SOLUTION KEY: RIDGE WIDTH FOR COHERENT SiGe GROWTH IN A LURYI–SUHIR MODEL

QUESTION (20 marks)

A Si₁₋ₓGeₓ layer with x = 0.3 is grown on the flat top of a long, free-standing Si ridge. The layer covers the full ridge width w and has free side walls.

(a) Separate the strain energy that misfit dislocations parallel to the ridge can release from the energy that they leave in place. (5 marks)
(b) Find the releasable energy per area as a function of layer thickness h, and its upper bound. (5 marks)
(c) Find the ridge widths for which the layer stays free of such dislocations at any thickness. (3 marks)
(d) Apply the result to ridges of full width 180 nm and 300 nm. (4 marks)
(e) State what changes for a square mesa whose two in-plane stresses both decay with height. (3 marks)

CONVENTIONS AND PREMISES

Axes. The x axis runs across the ridge, y along it and z upward from the Si/SiGe interface. The mid-plane is x = 0. The half-width is l, so the side walls lie at x = −l and x = +l, and w = 2l.

Elasticity. The layer is linear and isotropic, with Young's modulus E and Poisson ratio ν, where 0 < ν < 1/2. Tensile stress and strain are positive. The misfit is f = (a_layer − a_Si)/a_layer, with relaxed lattice parameters, and the model assumes f > 0. The top of the ridge keeps the relaxed Si lattice parameter. Coherence along the ridge then fixes ε_yy = −f at every height.

Stress. The model prescribes the transverse stress

σ_xx(x,z) = −σ₀ cos(πx/(2l)) exp(−πz/(2l)), σ₀ = Ef/(1 − ν).

It sets σ_zz and all shear stresses to zero in the energy.

Criterion. A blanket layer of the same alloy reaches its critical thickness at h_c0. On the ridge, dislocations parallel to y are absent as long as the releasable energy per area, in every column of the layer, stays below the value that the blanket layer has at h_c0. The critical thickness h_c on the ridge is the thickness at which the mid-plane column reaches that value.

Data. The assumed blanket critical thickness is h_c0 = 40 nm. The assumed elastic parameters are E = 150 GPa and ν = 0.27, and the assumed misfit is f = 0.012. The numerical results below are results of this model.

WRONG ATTEMPT (every line from W1 to W5 rests on a mistake; the answer is wrong)

W1 [wrong]. The ridge width is w, so l = w.

W2 [wrong]. The mid-plane stress therefore decays as exp(−πz/(2w)), and the energy density decays as exp(−πz/w).

W3 [wrong]. Integration over all heights gives an energy equal to that of a uniformly strained layer of thickness w/π.

W4 [wrong]. Growth to any thickness therefore requires w ≤ πh_c0, which is 126 nm.

W5 [wrong]. The ridge of width 180 nm exceeds this limit. Its layer has the finite critical thickness −(w/π) ln(1 − πh_c0/w) = 68.6 nm.

THE SYMPTOM

Test the stress at a side wall. A free wall with its normal along x carries no normal traction, so σ_xx must vanish there. The walls of a ridge of full width w lie at x = ±w/2.

With l replaced by w, the lateral factor of the prescribed stress becomes cos(πx/(2w)). At x = w/2 it equals cos(π/4) = 1/√2. The attempt thus leaves a compressive stress of magnitude σ₀/√2 on the free wall at z = 0. With the assumed parameters this is 1.74 GPa where the boundary condition demands zero.

With the half-width in its proper place, the lateral factor at the wall is cos(π/2) = 0, and the condition is met at every height.

THE FAULTY LINE

The faulty line is W1. The symbol l in the stress law is the distance from the mid-plane to a side wall, so the line must read

l = w/2.

Lines W2 to W5 follow from W1 by correct algebra. They describe a ridge of full width 2w, twice as wide as the one in the question.

MENDED DERIVATION

Part (a): the releasable energy

Step 1. Write σ for σ_xx. With σ_zz = 0, Hooke's law along the ridge reads

ε_yy = (σ_yy − νσ)/E = −f,

so that σ_yy = −Ef + νσ.

Step 2. Hooke's law across the ridge gives

ε_xx = (σ − νσ_yy)/E = (1 − ν²)σ/E + νf.

Step 3. The strain energy density is u = (σ ε_xx + σ_yy ε_yy)/2. Its two products are

σ ε_xx = (1 − ν²)σ²/E + νfσ,
σ_yy ε_yy = Ef² − νfσ.

The terms linear in σ cancel in the sum, which leaves

u = Ef²/2 + (1 − ν²)σ²/(2E).

Step 4. Dislocations parallel to y with a Burgers-vector component along x relieve the transverse misfit. In the model they change σ at fixed ε_yy. At fixed ε_yy, u has its minimum at σ = 0, where it equals Ef²/2. The releasable energy density is therefore

u_T = (1 − ν²)σ²/(2E).

The remainder Ef²/2 belongs to the misfit along the ridge, and these dislocations leave it in place.

Step 5. In a blanket layer both in-plane stresses equal −σ₀. Setting σ = −σ₀ in u_T gives the reference density

u₀ = (1 − ν²)σ₀²/(2E) = [(1 + ν)/(1 − ν)] Ef²/2.

Check: adding Ef²/2 to u₀ gives Ef²/(1 − ν), the full energy density of a layer under equal biaxial strain. With the assumed parameters, u₀ = 1.88 × 10⁷ J/m³.

Part (b): energy per area and its bound

Step 6. Insert the prescribed stress into u_T. Squaring the stress doubles the exponent:

u_T(x,z) = u₀ cos²(πx/(2l)) exp(−πz/l).

The factor cos² is at most 1 and equals 1 at x = 0. The mid-plane column therefore carries the largest releasable energy per area, and a criterion met there is met in every column.

Step 7. Integrate the mid-plane density from the interface to the top of the layer:

W(h) = u₀ ∫₀ʰ exp(−πz/l) dz = u₀ (l/π)[1 − exp(−πh/l)].

Step 8. Define the equivalent thickness h_eq = W/u₀. This is the thickness of a blanket layer with the same releasable energy per area:

h_eq(h) = (l/π)[1 − exp(−πh/l)].

For h much smaller than l, expansion of the exponential gives h_eq → h, the blanket value. For every finite h the bracket is smaller than 1, so

h_eq(h) < l/π.

The releasable energy per area of a ridge layer of any thickness thus stays below that of a uniformly strained layer of thickness l/π.

Part (c): the width condition

Step 9. The blanket layer reaches its critical energy at W_c = u₀h_c0. The factor u₀ is common to W and W_c, so the criterion W < W_c becomes h_eq < h_c0. The values of E, ν and f drop out of the width condition once h_c0 is given.

Step 10. By the bound of Step 8, h_eq < h_c0 holds at every finite thickness if l/π ≤ h_c0. The condition is

l ≤ πh_c0, or in terms of the full width, w ≤ 2πh_c0.

With the assumed h_c0, the largest half-width is 126 nm and the largest full width is 251 nm.

Step 11. If l > πh_c0, the bound l/π exceeds h_c0, and h_eq reaches h_c0 at a finite thickness. Setting h_eq(h_c) = h_c0 gives

exp(−πh_c/l) = 1 − πh_c0/l,
h_c = −(l/π) ln(1 − πh_c0/l).

With r = πh_c0/l, where 0 < r < 1, the series of the logarithm turns this into

h_c/h_c0 = −ln(1 − r)/r = 1 + r/2 + r²/3 + r³/4 + …

Every coefficient is positive, so h_c rises with r and falls as the ridge becomes wider. For l → ∞ the ratio tends to 1 and the blanket value returns. For r → 1 the logarithm diverges and h_c grows without bound, which joins this case to the condition of Step 10.

Part (d): the two ridges

Step 12. The ridge of full width 180 nm has l = 90 nm. Its equivalent thickness stays below l/π = 28.6 nm, which is smaller than h_c0 = 40 nm. In energies, W stays below 0.538 J/m², while the criterion allows values up to W_c = 0.752 J/m². The layer stays free of dislocations parallel to the ridge at any thickness.

Step 13. The ridge of full width 300 nm has l = 150 nm, which exceeds πh_c0. Step 11 applies with r = 0.838, and the critical thickness is h_c = 86.8 nm.

The plot below shows h_eq(h) for both ridges and for the limiting width w = 2πh_c0, with h_c0 fixed at 40 nm. The curve for w = 180 nm levels off below h_c0, while the curve for w = 300 nm crosses it at h_c. The curve for the limiting width approaches h_c0 from below without reaching it at any finite thickness.

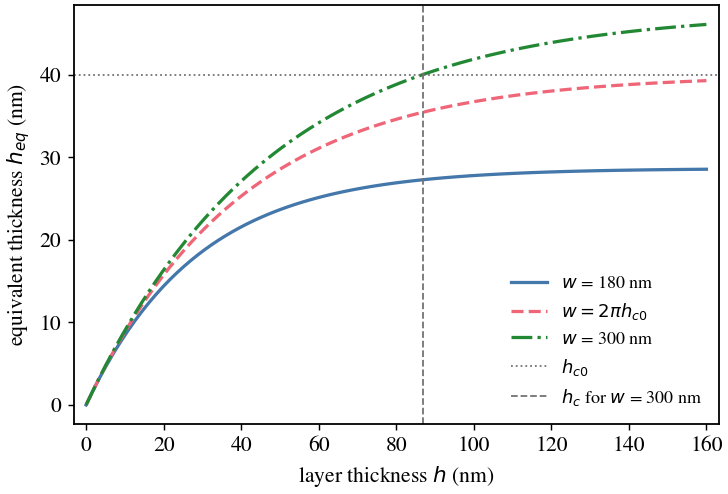

Part (e): the square mesa

Step 14. On the long ridge the energy density Ef²/2 of the longitudinal misfit does not decay with height. Its contribution per area, Ef²h/2, grows in proportion to h. The condition of Step 10 therefore covers dislocations parallel to the ridge and gives no bound on the energy available to dislocations that cross it.

Step 15. Take a square mesa with sides 2l, and let both in-plane stresses in its central column be −σ₀ exp(−πz/(2l)). For equal stresses σ, each in-plane strain is (1 − ν)σ/E, and the full energy density is

u = (1 − ν)σ²/E = [Ef²/(1 − ν)] exp(−πz/l).

Step 16. The prefactor is the full energy density of the blanket layer. Integration over z gives the same h_eq(h) as in Step 8, now for the whole strain energy. Let the criterion compare the whole energy per area of the central column with that of the blanket layer at h_c0. Then l ≤ πh_c0 keeps the mesa layer free of both families of misfit dislocations at any thickness.

SIZE OF THE ERROR

Width limit. The slip gives w ≤ πh_c0 in place of w ≤ 2πh_c0.
Wrong limit: 126 nm.
Right limit: 251 nm.
The wrong limit on the full width is half the right one.

Energy at a given thickness. The slip replaces l = w/2 by w in h_eq. With q = exp(−πh/w), the wrong value is (w/π)(1 − q) and the right value is (w/(2π))(1 − q²). Since 1 − q² = (1 − q)(1 + q),

h_eq(wrong)/h_eq(right) = 2/(1 + q).

This ratio tends to 1 for a thin layer and rises towards 2 as the layer thickens. The slip thus overstates the releasable energy at every thickness.

Ridge of full width 180 nm.
Wrong upper bound of h_eq: 57.3 nm, above h_c0.
Right upper bound of h_eq: 28.6 nm, below h_c0.
Wrong critical thickness: 68.6 nm.
Right result: no critical thickness for dislocations parallel to the ridge.
At the thickness where the wrong attempt stops growth, the right equivalent thickness is 26.0 nm, still below h_c0 = 40 nm.

Ridge of full width 300 nm.
Wrong critical thickness: 51.8 nm.
Right critical thickness: 86.8 nm.
The wrong value is 0.597 times the right one.

The effect of the slip depends on the full width in three ways:

– For w ≤ πh_c0, both versions allow any thickness, and the slip leaves the verdict unchanged.
– For πh_c0 < w ≤ 2πh_c0, the slip turns unlimited growth into a finite critical thickness. The ridge of width 180 nm lies in this range.
– For w > 2πh_c0, both versions give a finite critical thickness. The slip halves r, and by the series of Step 11 its value is too small. The ridge of width 300 nm lies in this range.

MARKING

(a) 2 marks for σ_yy from the fixed longitudinal strain, 2 for the separated energy density, 1 for identifying the releasable part.
(b) 2 marks for the doubled exponent, 2 for the integral, 1 for the bound l/π.
(c) 2 marks for l ≤ πh_c0, 1 for w ≤ 2πh_c0.
(d) 2 marks for each ridge.
(e) 1 mark for the longitudinal energy that grows with h, 2 for the mesa condition.

A script that sets l = w loses the full-width mark in (c) and both marks for the ridge of width 180 nm in (d), where the verdict itself is reversed. For the ridge of width 300 nm it loses 1 mark if the remaining algebra is correct.

FINAL ANSWER

With l the half-width and w = 2l the full width, the layer stays free of misfit dislocations parallel to the ridge at any thickness if l ≤ πh_c0, that is, if w ≤ 2πh_c0 = 251 nm for the assumed blanket critical thickness.